# Delta energy filter: tight coupling, Carnot limit and efficiency at maximum power

## Statement

A conductor joins a hot reservoir (temperature $T_h$, electrochemical potential $\mu_h$) to a cold one ($T_c<T_h$, $\mu_c$). It transmits electrons through one resonance at energy $\varepsilon_0>\mu_h$ whose width $\Gamma$ tends to zero. Let $\eta_C=1-T_c/T_h$. To leading order in $\Gamma$:

1. The heat current leaving the hot reservoir is proportional to the charge current, $J=(\varepsilon_0-\mu_h)\,I/e$.
2. In linear response the electronic thermal conductance at zero current vanishes as fast as $\Gamma^2$ or faster, and the electronic figure of merit $ZT$ diverges.
3. The efficiency is $\eta=eV/(\varepsilon_0-\mu_h)$. It tends to $\eta_C$ as the voltage approaches its stall value, where the power tends to zero.
4. When the power is maximised over both $\varepsilon_0$ and $V$,
$$\eta^*=\frac{\eta_C}{2}+\frac{\eta_C^2}{8}+O(\eta_C^3).$$

## Premises and conventions

Electrons have charge $-e$ with $e>0$, do not interact, and cross phase-coherently in one spin-polarised channel. Phonon heat is left out. The coupling to the two reservoirs is symmetric, so the transmission is
$$\mathcal T(E)=\frac{(\Gamma/2)^2}{(E-\varepsilon_0)^2+(\Gamma/2)^2}.$$

The particle current $\dot N$ is positive from hot to cold, and $I=e\dot N$. The load voltage is $V=(\mu_c-\mu_h)/e$, so the delivered power is $P=IV$. The Landauer-Büttiker formulas read
$$\dot N=\frac1h\int\mathcal T\,(f_h-f_c)\,dE,\qquad J=\frac1h\int(E-\mu_h)\,\mathcal T\,(f_h-f_c)\,dE,$$
with $f_{h,c}=f\big((E-\mu_{h,c})/k_BT_{h,c}\big)$ and $f(x)=1/(e^x+1)$. Further,
$$w(x)=-f'(x)=\frac{1}{4\cosh^2(x/2)},\qquad w'(x)=-w(x)\tanh(x/2).$$

## Proof

### 1. Tight coupling

The area under $\mathcal T$ is $\pi\Gamma/2$, and $\mathcal T/(\pi\Gamma/2)$ is a normalised Lorentzian that tends to $\delta(E-\varepsilon_0)$. The functions $f_h-f_c$ and $(E-\mu_h)(f_h-f_c)$ are continuous and bounded, so their integrals pick out the values at $\varepsilon_0$. With $a=(\varepsilon_0-\mu_h)/k_BT_h$ and $b=(\varepsilon_0-\mu_c)/k_BT_c$,
$$I=\frac{e\pi\Gamma}{2h}\,[f(a)-f(b)],\qquad J=(\varepsilon_0-\mu_h)\frac Ie .$$

### 2. Thermal conductance and $ZT$

Take a small temperature difference $\Delta T$ and a small voltage about common values $T$ and $\mu\neq\varepsilon_0$. Define
$$L_n=\int(E-\mu)^n\,\mathcal T\left(-\frac{\partial f}{\partial E}\right)dE .$$
To first order, $f_h-f_c=(-\partial f/\partial E)\,[-eV+(E-\mu)\Delta T/T]$. Hence
$$\dot N=\frac1h\left[-L_0eV+L_1\frac{\Delta T}{T}\right],\qquad J=\frac1h\left[-L_1eV+L_2\frac{\Delta T}{T}\right].$$

The conductance is $G=e^2L_0/h$. At $\dot N=0$ the thermopower has magnitude $|S|=|V/\Delta T|=|L_1|/(eTL_0)$, and the thermal conductance is
$$K=\frac{J}{\Delta T}=\frac{1}{hT}\left(L_2-\frac{L_1^2}{L_0}\right),\qquad ZT=\frac{GS^2T}{K}=\frac{L_1^2/L_0}{L_2-L_1^2/L_0}.$$

The bracket in $K$ is the second moment of the energy about its mean, with weight $\mathcal T(-\partial f/\partial E)$. The second moment about any other point is at least as large. Choosing $\varepsilon_0$ and using $(E-\varepsilon_0)^2\mathcal T\le\Gamma^2/4$ gives
$$L_2-\frac{L_1^2}{L_0}\le\frac{\Gamma^2}{4}\int\left(-\frac{\partial f}{\partial E}\right)dE=\frac{\Gamma^2}{4}.$$

So $K\le\Gamma^2/(4hT)$. By the delta limit, $L_1^2/L_0$ tends to $(\pi\Gamma/2)(\varepsilon_0-\mu)^2\,w(x_0)/k_BT$ with $x_0=(\varepsilon_0-\mu)/k_BT$. Therefore
$$ZT\ge\frac{4L_1^2}{L_0\Gamma^2}\simeq\frac{2\pi(\varepsilon_0-\mu)^2\,w(x_0)}{\Gamma\,k_BT}\to\infty .$$

### 3. Efficiency and stall

Dividing $P=IV$ by $J$ gives $\eta=eV/(\varepsilon_0-\mu_h)$. The current vanishes at $a=b$, that is, at
$$eV_s=\eta_C(\varepsilon_0-\mu_h).$$
For $0<V<V_s$ one has $b>a$ and $I>0$, so the conductor delivers power with $\eta<\eta_C$. As $V\to V_s$, $\eta\to\eta_C$ and $P\to0$.

The limit $\Gamma\to0$ is taken before $V\to V_s$. At fixed $\Gamma>0$ and $I=0$,
$$J\left(\frac1{T_c}-\frac1{T_h}\right)=\frac1h\int\mathcal T(f_h-f_c)\left[\frac{E-\mu_c}{T_c}-\frac{E-\mu_h}{T_h}\right]dE>0,$$
because the integrand is positive except at one energy. Heat then flows without power, and $\eta=0$.

### 4. Conditions for maximum power

Write $\tau=T_c/T_h=1-\eta_C$ and $y=a-\tau b=eV/k_BT_h$. Then
$$P=\frac{\pi\Gamma k_BT_h}{2h}\,\Pi,\qquad \Pi=y\,[f(a)-f(b)],\qquad \eta=\frac ya .$$
Power is delivered for $a<b<a/\tau$. There $y<\eta_Ca$. Since $w$ decreases on the positive axis, $f(a)-f(b)<w(a)(b-a)<w(a)\,a\,\eta_C/\tau$. Hence
$$\Pi<\frac{\eta_C^2}{\tau}\,a^2w(a). \tag{A}$$
So $\Pi$ vanishes on the edges of the region and as $a\to0$ or $a\to\infty$. A maximum exists inside, where both derivatives vanish:
$$f(a)-f(b)=y\,w(a),\qquad \tau\,[f(a)-f(b)]=y\,w(b).$$

Together these give $w(b)=\tau w(a)$. Let $u=\tanh(a/2)$ and $v=\tanh(b/2)$, so that $f(a)-f(b)=(v-u)/2$ and $w(a)=(1-u^2)/4$. The relation $w(b)=\tau w(a)$ becomes $v^2-u^2=\eta_C(1-u^2)$, and the first condition becomes
$$a-\tau b=\frac{2(v-u)}{1-u^2}=\frac{2\eta_C}{u+v},\qquad \cosh\frac b2=\frac{\cosh(a/2)}{\sqrt\tau}. \tag{B}$$

The solution is unique. With $b(a)$ from the second relation, $db/da=u/v$. The function $g(a)=[f(a)-f(b)]/w(a)-a+\tau b$, whose zero is sought, has the derivative
$$g'(a)=-2+\frac{2\tau u}{v}+\frac{2u\,\eta_C}{u+v}<-2+2(1-\eta_C)+\eta_C=-\eta_C,$$
since $u<v$. As $g>0$ for $a\to0$, there is one zero, and it is the maximum.

### 5. Expansion in $\eta_C$

First, $a$ stays bounded away from $0$ and $\infty$ as $\eta_C\to0$. The trial point $a=2$, $b=2+\eta_C$ gives $y=\eta_C+\eta_C^2$ and $\Pi>w(3)\,\eta_C^2$, so (A) requires $a^2w(a)>\tau w(3)$ at the maximum. Hence $d=b-a<a\eta_C/\tau$ is $O(\eta_C)$.

Let $m=(a+b)/2$ and $t=\tanh(m/2)$. The difference $\ln w(b)-\ln w(a)$ is odd in $d$ and equals $-td+O(d^3)$. Since it also equals $\ln(1-\eta_C)$,
$$td=\eta_C+\frac{\eta_C^2}{2}+O(\eta_C^3).$$
The sum $u+v$ is even in $d$ and equals $2t+O(d^2)$, so (B) gives $y=\eta_C/t+O(\eta_C^3)$. By definition $y=-d+\eta_C m+\eta_C d/2$, so
$$\eta_Cm=y+d-\frac{\eta_Cd}{2}=\frac{2\eta_C}{t}+\frac{\eta_C^2}{2t}-\frac{\eta_C^2}{2t}+O(\eta_C^3).$$

Thus $m\tanh(m/2)=2+O(\eta_C^2)$. The left side increases with $m$, hence $m=m_0+O(\eta_C^2)$, where $m_0\tanh(m_0/2)=2$ and $m_0=$ 2.40. With $1/t=m_0/2+O(\eta_C^2)$ and $a=m-d/2=m_0(1-\eta_C/4)+O(\eta_C^2)$,
$$\eta^*=\frac ya=\frac{\eta_C/2}{1-\eta_C/4}+O(\eta_C^3)=\frac{\eta_C}{2}+\frac{\eta_C^2}{8}+O(\eta_C^3).\qquad\blacksquare$$

## Numerical illustration

Consider a model InAs/InP nanowire dot that satisfies the premises, with $T_h=$ 1.5 K, $T_c=$ 1 K and an assumed resonance width $\Gamma=$ 0.001 meV. The Carnot efficiency is 0.333. Solving (B) and inserting the result into the formulas of sections 1 and 4 gives the point of maximum power:

| Quantity | Value |
|---|---|
| $a$ | 2.17 |
| $b$ | 2.66 |
| $\varepsilon_0-\mu_h$ | 0.281 meV |
| $eV$ | 0.0518 meV |
| $eV_s$ at the same level | 0.0936 meV |
| $I$ | 2.24 × 10⁻¹² A |
| $J$ | 6.28 × 10⁻¹⁶ W |
| $P$ | 1.16 × 10⁻¹⁶ W |
| $\eta^*$ | 0.1843 |

The two-term series gives 0.1806. Integrating the Landauer-Büttiker formulas over the Lorentzian of the assumed width, at the same $\varepsilon_0$ and $V$, gives an efficiency of 0.1838, which is lower than the delta-filter value. The width $\Gamma$ sets the scale of $I$, $J$ and $P$, whereas $a$, $b$ and $\eta^*$ in the delta limit depend on $T_c/T_h$ alone.

The full delta-limit efficiency at maximum power is compared with its two-term series and with the Carnot efficiency, as $T_c$ varies at fixed $T_h=$ 1.5 K. The series follows $\eta^*$ closely when $T_c$ is near $T_h$ and falls increasingly below it as the cold reservoir gets colder. Over the whole range shown, $\eta^*$ stays below $\eta_C$.

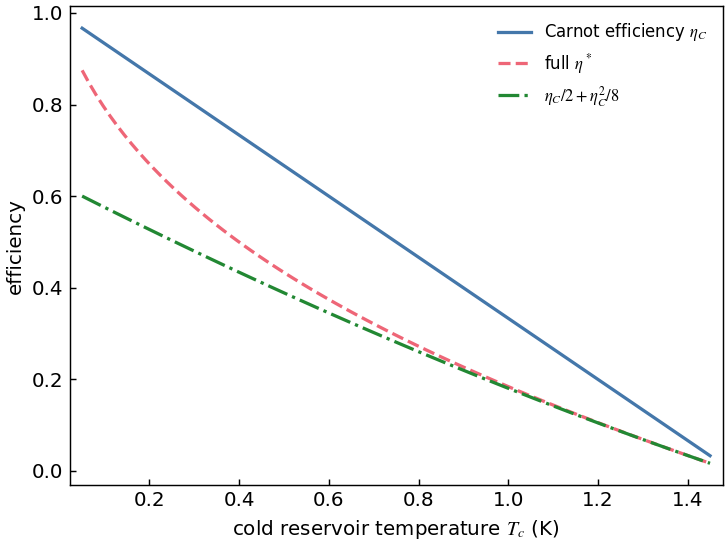

